LINEAR MOLECULES: ELECTRIC DIPOLE RULES AND HÖNL–LONDON FACTORS

Result

Singlet states; J belongs to the lower level, J' to the upper. Electric dipole (E1) transitions obey

  ΔΛ = 0, ±1;  Σ+ ↮ Σ−;  g ↔ u;  parity + ↔ −;
  ΔJ = 0, ±1, with J = 0 ↮ J' = 0;
  e ↔ e and f ↔ f in P and R;  e ↔ f in Q.

The rotational part of the line strength is

  S = (2J+1)(2J'+1) (J' 1 J; −k' q k)².

The bracket is a 3j symbol; the semicolon separates its rows. P, Q and R mean J' = J−1, J and J+1. Two consequences for J ≥ 1:

  parallel band (Λ' = Λ):  S_Q = Λ²(2J+1)/[J(J+1)];
  ¹Π from ¹Σ:  S_P : S_Q : S_R = (J−1) : (2J+1) : (J+2).

1. Premises and conventions

(a) All nuclei lie on the body z axis. The electron spin is zero. Λ ≥ 0 is the magnitude of the axial electronic angular momentum in units of ħ, and k = ±Λ is its signed value.

(b) A state is a product of an electronic function |k⟩ at fixed nuclei, a vibrational function |v⟩ and a rotational function

  |J k M⟩ = √[(2J+1)/8π²] D^J_{Mk}(φ,θ,χ)*,  J ≥ |k|.

|v⟩ depends on the internuclear distances alone. It is the same for k and −k and for all J of a band. Mixing of different electronic states by rotation is left out of the model.

(c) D^J_{Mk} = exp(−iMφ) d^J_{Mk}(θ) exp(−ikχ). The electronic function varies as exp(ikα), where α is the common azimuth of the electrons measured from the body x axis. Turning the body x axis by χ lowers α by χ, so the product |k⟩|J k M⟩ does not depend on χ. The angle χ is redundant, and integrating over it affects the normalisation alone.

(d) Spherical components are μ₀ = μ_z and μ_{±1} = ∓(μ_x ± iμ_y)/√2. Space-fixed components (index p) follow from body-fixed ones (index q):

  μ_p = Σ_q D¹_{pq}* μ_q.  (1)

2. Electronic rules

Axial rotation. Let C turn the electrons by β about z. Then C|k⟩ = exp(−ikβ)|k⟩ and Cμ_qC† = exp(−iqβ)μ_q. Since C is unitary,

  ⟨k'|μ_q|k⟩ = exp[i(k'−q−k)β] ⟨k'|μ_q|k⟩ for every β.

A nonzero element therefore needs

  k' = k + q,  q = 0, ±1.  (2)

Since | |k'| − |k| | ≤ |q| ≤ 1, this gives ΔΛ = 0, ±1.

Which component acts? If Λ' = Λ, then k' = k or k' = −k. The second choice with q = ±1 would need 2k = ∓1, which no integer k satisfies. So ΔΛ = 0 goes with q = 0 (parallel band), and ΔΛ = ±1 goes with q = ±1 (perpendicular band).

Reflection. Let σ reflect the electrons in the body xz plane, y → −y. For Λ = 0 write σ|0⟩ = (−1)^s|0⟩, with s = 0 for Σ+ and s = 1 for Σ−. For Λ > 0 set s = 0 and fix the relative phase of the pair by

  σ|k⟩ = (−1)^k |−k⟩.  (3)

This is consistent with σ² = 1. Between two Σ states (2) leaves q = 0. Since σμ₀σ = μ₀,

  ⟨Σ−|μ₀|Σ+⟩ = (−1)⟨Σ−|μ₀|Σ+⟩ = 0.

Hence Σ+ ↮ Σ−.

Inversion. Take a diatomic molecule with equal nuclear charges, origin at the midpoint. The nuclear dipole is zero there, and inversion i of the electrons commutes with the fixed-nuclei Hamiltonian. States have i = +1 (g) or −1 (u), while iμ_qi = −μ_q. An element between states of equal i equals its own negative and vanishes. Hence g ↔ u.

3. Total parity and the labels e, f

E* inverts the space-fixed positions of all particles. It reverses the molecular axis. A right-handed body frame that follows the axis is obtained from the old one by a turn of π about the old y axis:

  x → −x,  y → y,  z → −z (directions in space).

An electron at r moves to −r. Its components along the new axes are (x, −y, z). So E* acts on the electronic function as σ, and on the rotational function as a turn of π about body y. With d^J_{k''k}(π) = (−1)^{J−k} δ_{k'',−k},

  E*|J k M⟩ = (−1)^{J−k}|J,−k,M⟩.

Combined with (3) and the definition of s:

  E*|k⟩|J k M⟩ = (−1)^{J+s}|−k⟩|J,−k,M⟩.  (4)

For Λ > 0 the parity eigenstates are

  [ |k⟩|J k M⟩ + τ|−k⟩|J,−k,M⟩ ]/√2,  τ = ±1,  (5)

with parity τ(−1)^J. A Σ level has parity (−1)^{J+s}, which is the same form with τ = (−1)^s. Levels with τ = +1 are called e, those with τ = −1 are called f. Thus Σ+ levels are e and Σ− levels are f.

The space-fixed μ_p changes sign under E*. A nonzero element needs opposite parities:

  ττ'(−1)^{J+J'} = −1.  (6)

For J' = J±1 this gives τ' = τ: e ↔ e, f ↔ f. For J' = J it gives τ' = −τ: e ↔ f.

4. The rotational matrix element

Insert (1) between two product states. The angular factor is an integral over three D functions. Use D^{J'}_{M'k'} = (−1)^{M'−k'} D^{J'}_{−M',−k'}* and the standard theorem that the integral of three D functions is 8π² times two 3j symbols:

  ⟨J'k'M'|D¹_{pq}*|J k M⟩ = (−1)^{M'−k'} √[(2J+1)(2J'+1)]
    × (J' 1 J; −M' p M)(J' 1 J; −k' q k).  (7)

The 3j symbols vanish unless J, 1 and J' form a triangle. Hence ΔJ = 0, ±1, and J = 0 ↮ J' = 0.

The remaining factor is the vibronic moment m_q = ⟨v'|⟨k'|μ_q|k⟩|v⟩.

Sum over orientation. For each p, orthogonality of the 3j symbols gives

  Σ_{M,M'} (J' 1 J; −M' p M)² = 1/3.

The three values of p add to 1. For one signed pair k → k' the summed square is therefore

  Σ_{p,M,M'} |⟨μ_p⟩|² = |m_q|² S,
  S = (2J+1)(2J'+1)(J' 1 J; −k' q k)².  (8)

5. Parity states: the factor g

Let A be the amplitude for k → k' and Ā the amplitude for −k → −k'. Compare them factor by factor.

- The sign (−1)^{M'−k'} is the same for k' and −k'.
- Reversing the lower row of a 3j symbol gives (−1)^{J+J'+1}.
- σμ_qσ = (−1)^q μ_{−q}. With (3) the moments differ by (−1)^{k+k'+q+s+s'}, and k+k'+q = 2k' is even. This leaves (−1)^{s+s'}.

Therefore

  Ā = (−1)^{J+J'+1+s+s'} A.  (9)

Case 1, both states Σ. There is one amplitude, A.

Case 2, one state Σ and the other Π. Using (5) for the Π state, the amplitude is A[1 − ττ'(−1)^{J+J'}]/√2. It is A√2 if (6) holds and zero if not.

Case 3, both Λ > 0. By (2), k and k' have the same sign, so two terms survive. The amplitude is A[1 − ττ'(−1)^{J+J'}]/2. It is A if (6) holds and zero if not.

The line strength between two parity levels that satisfy (6) is thus

  g |m_q|² S,  g = 2 if exactly one state is Σ, otherwise g = 1.  (10)

g is common to all lines of a band and drops out of branch ratios.

6. Closed forms without 3j tables

In terms of a Clebsch–Gordan coefficient,

  S = (2J+1) w(J'),  w(J') = ⟨J k; 1 q|J' k'⟩².

So w(J') is the weight of total angular momentum J' in the product state |J k⟩|1 q⟩. Three moments fix three weights.

Let j and s₁ be commuting angular momenta of size J and 1, in units of ħ, and let X = j·s₁. From 2X = J'(J'+1) − J(J+1) − 2, the eigenvalues of X are

  R: J;  Q: −1;  P: −(J+1).

For J ≥ 1 they are distinct. Write N = J(J+1) and X = j_z s_z + (j₊s₋ + j₋s₊)/2. In the product state,

  ⟨X⟩ = kq,
  ⟨X²⟩ = k²q² + [N−k(k+1)][2−q(q−1)]/4 + [N−k(k−1)][2−q(q+1)]/4.

The second line is the squared norm of X|k q⟩, whose three terms are mutually orthogonal.

A polynomial in X that vanishes at two eigenvalues projects out the third weight:

  w_R = ⟨(X+1)(X+J+1)⟩/[(J+1)(2J+1)],
  w_Q = [N − ⟨X⟩ − ⟨X²⟩]/N,
  w_P = ⟨(X−J)(X+1)⟩/[J(2J+1)].  (11)

Parallel band. With q = 0 and k² = Λ², ⟨X⟩ = 0 and ⟨X²⟩ = N − Λ². Multiplying (11) by 2J+1:

  S_R = [(J+1)² − Λ²]/(J+1),
  S_Q = Λ²(2J+1)/[J(J+1)],
  S_P = (J² − Λ²)/J.  (12)

For Σ–Σ, Λ = 0 and the Q branch vanishes. Then S_R = J+1 and S_P = J.

Perpendicular band. With q = +1, ⟨X⟩ = k and ⟨X²⟩ = (N + k² − k)/2. The numerators in (11) become

  R: (J+k+1)(J+k+2)/2,
  Q: (J−k)(J+k+1)/2,
  P: (J−k)(J−k−1)/2.

Hence

  S_R = ½(J+k+1)(J+k+2)/(J+1),
  S_Q = ½(2J+1)(J−k)(J+k+1)/[J(J+1)],
  S_P = ½(J−k)(J−k−1)/J.  (13)

Put k = Λ for ΔΛ = +1. For ΔΛ = −1 put k = −Λ, with Λ the lower-state value. The choice q = −1 gives the same squares with all signs of k and q reversed.

¹Π from ¹Σ. With k = 0,

  S_R = (J+2)/2,  S_Q = (2J+1)/2,  S_P = (J−1)/2.  (14)

This is the stated ratio. By (10), g = 2 turns the three numbers into J+2, 2J+1 and J−1.

The level J = 0 has the single partner J' = 1, so S_R = 1 for both Σ–Σ and Π from Σ. The R formulas in (12) and (14) agree with this; P and Q are absent.

Sum rule. The weights w(J') add to 1, so

  S_P + S_Q + S_R = 2J+1.  (15)

7. Illustration: Lyman and Werner bands of H₂

Assignments:

  Lyman:  ¹Σu+ ← ¹Σg+;  Werner:  ¹Πu ← ¹Σg+.

Both satisfy the rules of section 2. Lyman is parallel, with P and R branches. Werner is perpendicular, with P, Q and R branches. The lower levels are e. Werner P and R lines end on e levels, Q lines on f levels.

The populations are those of a model molecule with two identical spin-½ nuclei. Its lower levels J ≥ 0 have energies hcB J(J+1), with an assumed B = 60 cm⁻¹. They are in thermal equilibrium, nuclear spin included, at 300 K. The ratio hcB/(k_B T) is 0.288.

Nuclear weights. Exchanging the nuclei equals E* followed by inversion of the electrons alone. For ¹Σg+ this gives (−1)^J · (+1). The total function must be antisymmetric for spin-½ nuclei. Even J therefore takes the antisymmetric spin singlet (weight 1), odd J the symmetric triplet (weight 3). With a_J = 1 for even and 3 for odd J,

  p_J = a_J(2J+1) exp[−hcB J(J+1)/(k_B T)]/Z,  Σ_J p_J = 1.

An E1 transition reverses both parity and g/u. The exchange sign is kept, so the spin weight enters once, through p_J.

Define the share of a line as p_J S/(2J+1). By (15) the shares of each band add to 1. They compare line strengths; the frequency factor of absorption is not included.

Lyman shares, from (12) with Λ = 0:

  J = 0:  p = 0.131;  R 0.131
  J = 1:  p = 0.662;  P 0.221;  R 0.441
  J = 2:  p = 0.116;  P 0.0465;  R 0.0698
  J = 3:  p = 0.0869;  P 0.0372;  R 0.0496

Werner shares, from (14):

  J = 0:  R 0.131
  J = 1:  Q 0.331;  R 0.331
  J = 2:  P 0.0116;  Q 0.0581;  R 0.0465
  J = 3:  P 0.0124;  Q 0.0434;  R 0.0310

More than half of the model molecules are in J = 1. In the Werner band P(1) vanishes because its upper level would have J' = 0, below the minimum J' = 1 of a Π state. Q(1) and R(1) have equal strength.

The Q branch overtakes the R branch as the temperature rises, while the P branch remains the weakest. The curves give the Werner shares of the three branches, summed over all lower levels, for B fixed at 60 cm⁻¹; the vertical line marks 300 K. Towards low temperature the molecules collect in J = 0, and only the R branch survives.

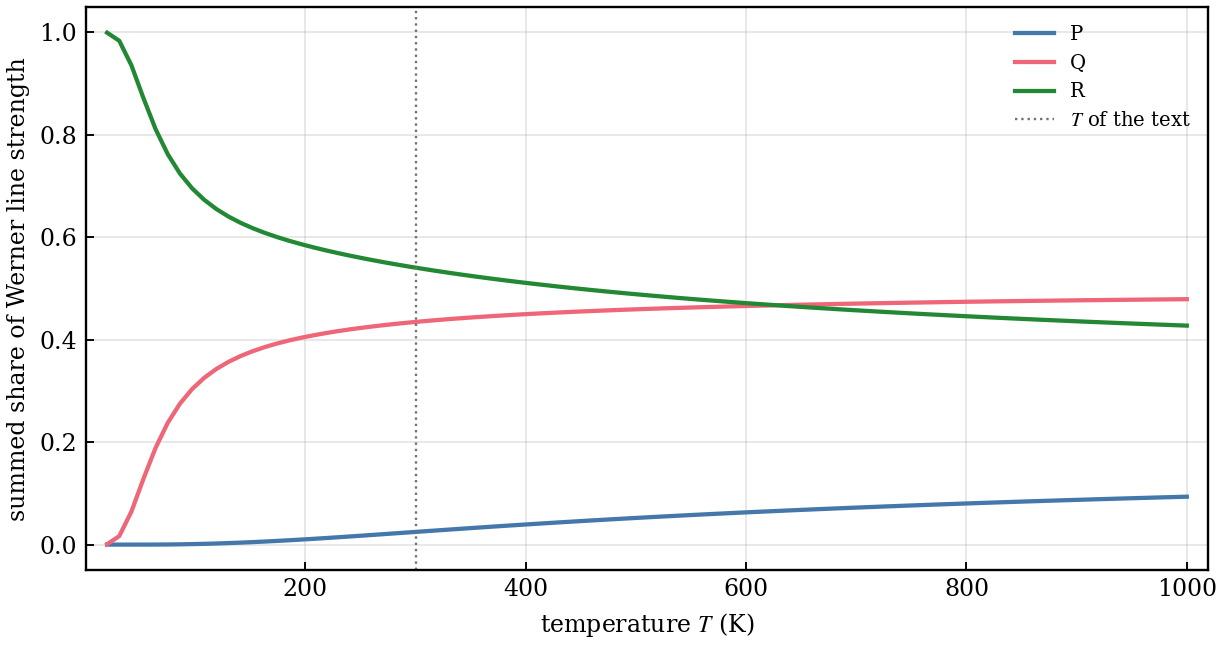

Summed over all lower levels of the model:

  Lyman:  P 0.306,  R 0.694.
  Werner:  P 0.0248,  Q 0.435,  R 0.541.

The Werner Q share has a closed form. Every level with J ≥ 1 sends half of its strength into Q, and J = 0 sends none:

  Q share = (1 − p₀)/2 = 0.435.